# Pitch-dependent best focus from primary spherical aberration

A grating imaged by three beams has its best focus where the zeroth order and the two first orders arrive in phase. Spherical aberration changes their relative phase by an amount that depends on where the first orders cross the pupil, and so on the pitch. This guide derives the resulting focus shift. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

1. A line grating has pitch $p$, measured at the image, with lines along $y$. One coherent plane wave illuminates it so that the zeroth order passes through the centre of the pupil.
2. The electric field is polarised along $y$. All orders then have parallel fields, which add as scalars.
3. Three orders form the image. Their amplitudes are $a_0>0$ for the zeroth order and $a_1>0$ for each first order. These are real, so the mask adds no phase of its own.
4. The image lies in a homogeneous medium of refractive index $n$, and $\lambda$ is the vacuum wavelength. The time factor is $e^{-i\omega t}$, and $z$ increases along the direction of propagation. The plane $z=0$ is the focal plane of the unaberrated lens.
5. A ray at angle $\theta$ to the axis crosses the pupil at the normalised radius $\rho=n\sin\theta/\mathrm{NA}$. The pupil transmits $\rho\le 1$.
6. The lens has the wavefront error
$$W(\rho)=c_9\,(6\rho^4-6\rho^2+1),$$
where $c_9$ is an optical path length. An order crossing at $\rho$ acquires the phase factor $e^{+2\pi i W(\rho)/\lambda}$.
7. The defocus phase is kept to lowest order in $\sin\theta$. This is the paraxial premise, and it enters in Section 5.

**Predict.** Where do the first orders cross the pupil?

The grating gives order $m$ the transverse wavenumber $2\pi m/p$. A plane wave in the medium has transverse wavenumber $(2\pi n/\lambda)\sin\theta$. For $m=1$, equating the two gives $n\sin\theta=\lambda/p$, hence
$$\rho=\frac{\lambda}{p\,\mathrm{NA}}.$$

From here on, $\rho$ and $\theta$ denote these first-order values. The first orders pass if $\rho\le1$. Order $m$ would cross at $|m|\rho$, so every order beyond the first is blocked if $2\rho>1$. A grating whose zeroth and first orders have the amplitudes stated in premise 3 therefore forms its image from these three orders when
$$\tfrac12<\rho\le 1 .$$
If the mask transmission is $a_0+2a_1\cos(2\pi x/p)$, the higher orders have zero amplitude, and premise 3 holds for all $0<\rho\le1$.

## 2. Add the three waves

At the point $(x,z)$ the zeroth order contributes
$$E_0=a_0\exp\!\left\{\frac{2\pi i}{\lambda}\big[W(0)+nz\big]\right\}.$$
The two first orders contribute
$$E_{\pm1}=a_1\exp\!\left\{\pm\frac{2\pi i x}{p}+\frac{2\pi i}{\lambda}\big[W(\rho)+nz\cos\theta\big]\right\}.$$

**Predict.** The orders $+1$ and $-1$ cross opposite sides of the pupil. Do they acquire different aberration phases?

They do not: $W$ depends on the radius alone, and both orders have the same radius. They also share the same $\cos\theta$. Their sum is therefore a cosine in $x$ with one common phase. Taking out the phase of the zeroth order leaves
$$E=e^{i\Phi_0}\left[a_0+2a_1e^{i\varphi}\cos\frac{2\pi x}{p}\right],$$
where $\Phi_0=(2\pi/\lambda)[W(0)+nz]$ and
$$\varphi=\frac{2\pi}{\lambda}\Big[W(\rho)-W(0)+nz(\cos\theta-1)\Big].$$

Aberration and defocus both enter through this one relative phase. The intensity, in units where it equals $|E|^2$, is
$$I(x)=a_0^2+4a_0a_1\cos\varphi\,\cos\frac{2\pi x}{p}+4a_1^2\cos^2\frac{2\pi x}{p}.$$
The middle term is the interference between the zeroth order and the first orders. The last term comes from the first orders alone and does not depend on $\varphi$.

## 3. Decide what best focus means

Take the intensity difference between the point $x=0$ and the point $x=p/2$. The cosine equals $+1$ at the first and $-1$ at the second, so the squared terms cancel:
$$I(0)-I(p/2)=8a_0a_1\cos\varphi .$$
Define best focus as the plane that maximises this difference.

**Predict.** Which values of $\varphi$ qualify, and which one should you follow?

The maxima are at $\varphi=2\pi j$ with integer $j$. Without aberration, the plane $z=0$ has $\varphi=0$. Best focus is the maximum that joins this plane continuously as $c_9\to0$, so the condition is
$$\varphi=0 .$$

The same condition has a direct meaning for exposure latitude. Let the relative dose be $D$, and let an edge print at the position $x_e$ where $D\,I(x_e)=I_t$, with a fixed threshold $I_t$. Taking the logarithm and differentiating at fixed focus gives
$$\frac{dx_e}{d\ln D}=-\frac{I(x_e)}{I'(x_e)} .$$

Choose the dose that puts an edge at $x_e=p/4$. There $\cos(2\pi x/p)=0$ and $\sin(2\pi x/p)=1$, which gives
$$I=a_0^2,\qquad I'=-\frac{8\pi a_0a_1}{p}\cos\varphi .$$
The squared cosine contributes nothing to $I'$, because its derivative contains a factor $\cos(2\pi x/p)$. Therefore
$$\frac{dx_e}{d\ln D}=\frac{p\,a_0}{8\pi a_1\cos\varphi}\qquad(\cos\varphi>0).$$
This is smallest at $\varphi=0$. The plane of greatest intensity difference is also the plane where this edge moves least with dose.

## 4. Evaluate the aberration difference

**Predict.** The wavefront polynomial contains the constant $+1$. Will that constant move the focus?

The relative phase contains a difference of two wavefront values, so the constant cancels:
$$W(\rho)-W(0)=c_9(6\rho^4-6\rho^2)=-6c_9\,\rho^2(1-\rho^2).$$

Two features are visible before any focus is calculated. For $c_9>0$ and $0<\rho<1$ the difference is negative. At $\rho=1$ it is zero, because the wavefront has the same value $c_9$ at the edge of the pupil as at its centre.

## 5. Evaluate the defocus difference

The defocus part of the path difference is $nz(\cos\theta-1)$. With $\cos\theta=\sqrt{1-\sin^2\theta}$, the expansion for small $\sin\theta$ begins
$$\cos\theta-1=-\tfrac12\sin^2\theta+\dots$$
The paraxial premise keeps this first term. Inserting $\sin\theta=\mathrm{NA}\,\rho/n$ gives
$$nz(\cos\theta-1)\;\to\;-\frac{z\,\mathrm{NA}^2\rho^2}{2n}.$$

**Predict.** Both path differences now contain a factor $\rho^2$. What will happen to it when they are balanced?

## 6. Balance the two

The factor cancels. Setting $\varphi=0$ requires the total path difference to vanish:
$$-6c_9\,\rho^2(1-\rho^2)-\frac{z\,\mathrm{NA}^2\rho^2}{2n}=0 .$$
Since $\rho>0$, divide by $\rho^2$ and solve for $z$. The best-focus position is
$$\boxed{\,z_b=-\frac{12\,n\,c_9}{\mathrm{NA}^2}\,(1-\rho^2),\qquad \rho=\frac{\lambda}{p\,\mathrm{NA}}\le1\,}$$
and its magnitude is
$$|z_b|=\frac{12\,n\,|c_9|}{\mathrm{NA}^2}(1-\rho^2).$$

The minus sign belongs to the conventions in premises 4 and 6. Reversing either the sign of $W$ or the direction of $z$ reverses it, while the magnitude stays the same.

## 7. Check the symmetry of the process window

**Predict.** If you move the image plane by equal distances above and below $z_b$, will the two images differ?

Write the paraxial phase in terms of $z-z_b$. The aberration term equals $z_b\,\mathrm{NA}^2\rho^2/(2n)$, by the balance condition. Hence
$$\varphi=-\frac{\pi\,\mathrm{NA}^2\rho^2}{n\lambda}(z-z_b)=-\frac{\pi\lambda}{n p^2}(z-z_b),$$
where the last form uses $\mathrm{NA}\,\rho=\lambda/p$.

The intensity depends on $z$ through $\cos\varphi$, and the cosine is even. Therefore
$$I(x;\,z_b+\delta)=I(x;\,z_b-\delta)$$
for every $x$ and every $\delta$. With a fixed printing threshold, the printed pattern at each dose is the same at both planes. The set of focus and dose pairs that meet a given linewidth tolerance is thus mirror-symmetric about $z=z_b$. In this model, spherical aberration moves the focus-exposure window along the focus axis without changing its shape.

## 8. Read the pitch dependence

Insert $\rho$ to display the pitch:
$$z_b(p)=-\frac{12\,n\,c_9}{\mathrm{NA}^2}+\frac{12\,n\,c_9\,\lambda^2}{\mathrm{NA}^4\,p^2}.$$

**Predict.** Which of these terms can be removed by refocusing the whole image?

The first term is the same for every pitch, so a uniform focus offset removes it. It comes from the $-6\rho^2$ part of the wavefront, which has the same radial dependence as paraxial defocus. The second term comes from the $6\rho^4$ part and varies with pitch.

For two gratings that both satisfy the premises, the difference in best focus is
$$z_b(p_1)-z_b(p_2)=\frac{12\,n\,c_9\,\lambda^2}{\mathrm{NA}^4}\left(\frac1{p_1^2}-\frac1{p_2^2}\right).$$
A uniform offset changes both positions equally and leaves this difference untouched.

To see the cost, suppose that at a chosen dose each grating tolerates focus errors up to $h$ on either side of its own best focus. The two intervals have length $2h$ and centres separated by $|z_b(p_1)-z_b(p_2)|$. Their common part has length
$$2h-|z_b(p_1)-z_b(p_2)|$$
when this is positive, and otherwise there is no common interval of nonzero length. The separation of the centres is subtracted in full from the shared focus range.

**Predict.** What happens as the pitch is reduced to $\lambda/\mathrm{NA}$?

Then $\rho\to1$ and $z_b\to0$. The first orders reach the edge of the pupil, where their aberration phase equals that of the zeroth order. There is no phase difference left for defocus to compensate.

## 9. Remove the paraxial step as a check

The balance can also be solved with the full cosine. Setting the path difference in Section 2 to zero gives
$$z_b^{\text{full}}=-\frac{6c_9\,\rho^2(1-\rho^2)}{n(1-\cos\theta)} .$$

**Predict.** How can the factor $1-\cos\theta$ be rewritten so that $\rho^2$ cancels again?

Use $(1-\cos\theta)(1+\cos\theta)=\sin^2\theta=\mathrm{NA}^2\rho^2/n^2$. Then
$$z_b^{\text{full}}=-\frac{6\,n\,c_9}{\mathrm{NA}^2}(1-\rho^2)(1+\cos\theta),$$
and the ratio to the paraxial result is
$$\frac{z_b^{\text{full}}}{z_b}=\frac{1+\cos\theta}{2}.$$
This ratio tends to 1 as $\theta\to0$. For $0<\theta<\pi/2$ it is below 1, so the paraxial formula overstates the magnitude of the shift. The zero at $\rho=1$ remains.

## 10. Numerical illustration: an EUV grating

Consider a model EUV exposure with $\mathrm{NA}=$ 0.33, pitch $p=$ 50 nm and $c_9=$ 0.1 nm. The wavelength is assumed to be 13.5 nm, and the image is formed in vacuum, so $n=1$. The premises of Section 1 apply.

**Predict.** Before calculating a shift, what must you verify?

Check that three beams form the image. The first orders cross at
$$\rho=\frac{\lambda}{p\,\mathrm{NA}}=0.818,$$
which is inside the pupil. The second orders would cross at $2\rho=$ 1.64, which is outside. The three-beam condition is satisfied.

The aberration path difference between the first and zeroth orders is
$$-6c_9\rho^2(1-\rho^2)=−0.133\ \text{nm},$$
corresponding to a relative phase of −0.0618 rad at $z=0$. The defocus that cancels it is
$$z_b=-\frac{12\,n\,c_9}{\mathrm{NA}^2}(1-\rho^2)=−3.64\ \text{nm}.$$

The magnitude of the best-focus shift is therefore **3.64 nm**. With the full cosine it is 3.58 nm, a reduction of 1.9 percent. For the stated sign convention and positive $c_9$, the centre of the focus-exposure window moves toward negative $z$, that is, toward the lens.

The paraxial best focus is compared with the full-cosine result over pitches for which three beams form the image, with $\mathrm{NA}=$ 0.33, $c_9=$ 0.1 nm, $\lambda=$ 13.5 nm and $n=1$ held fixed. The two curves nearly coincide, and both move away from $z=0$ toward the lens as the pitch grows. The change of best focus with pitch is much larger than the error of the paraxial step.

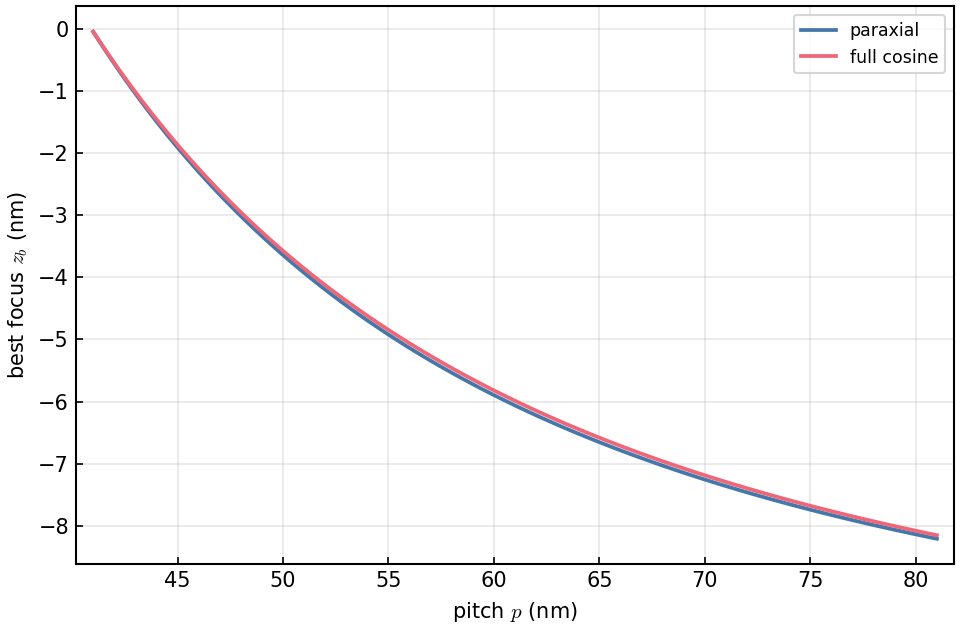

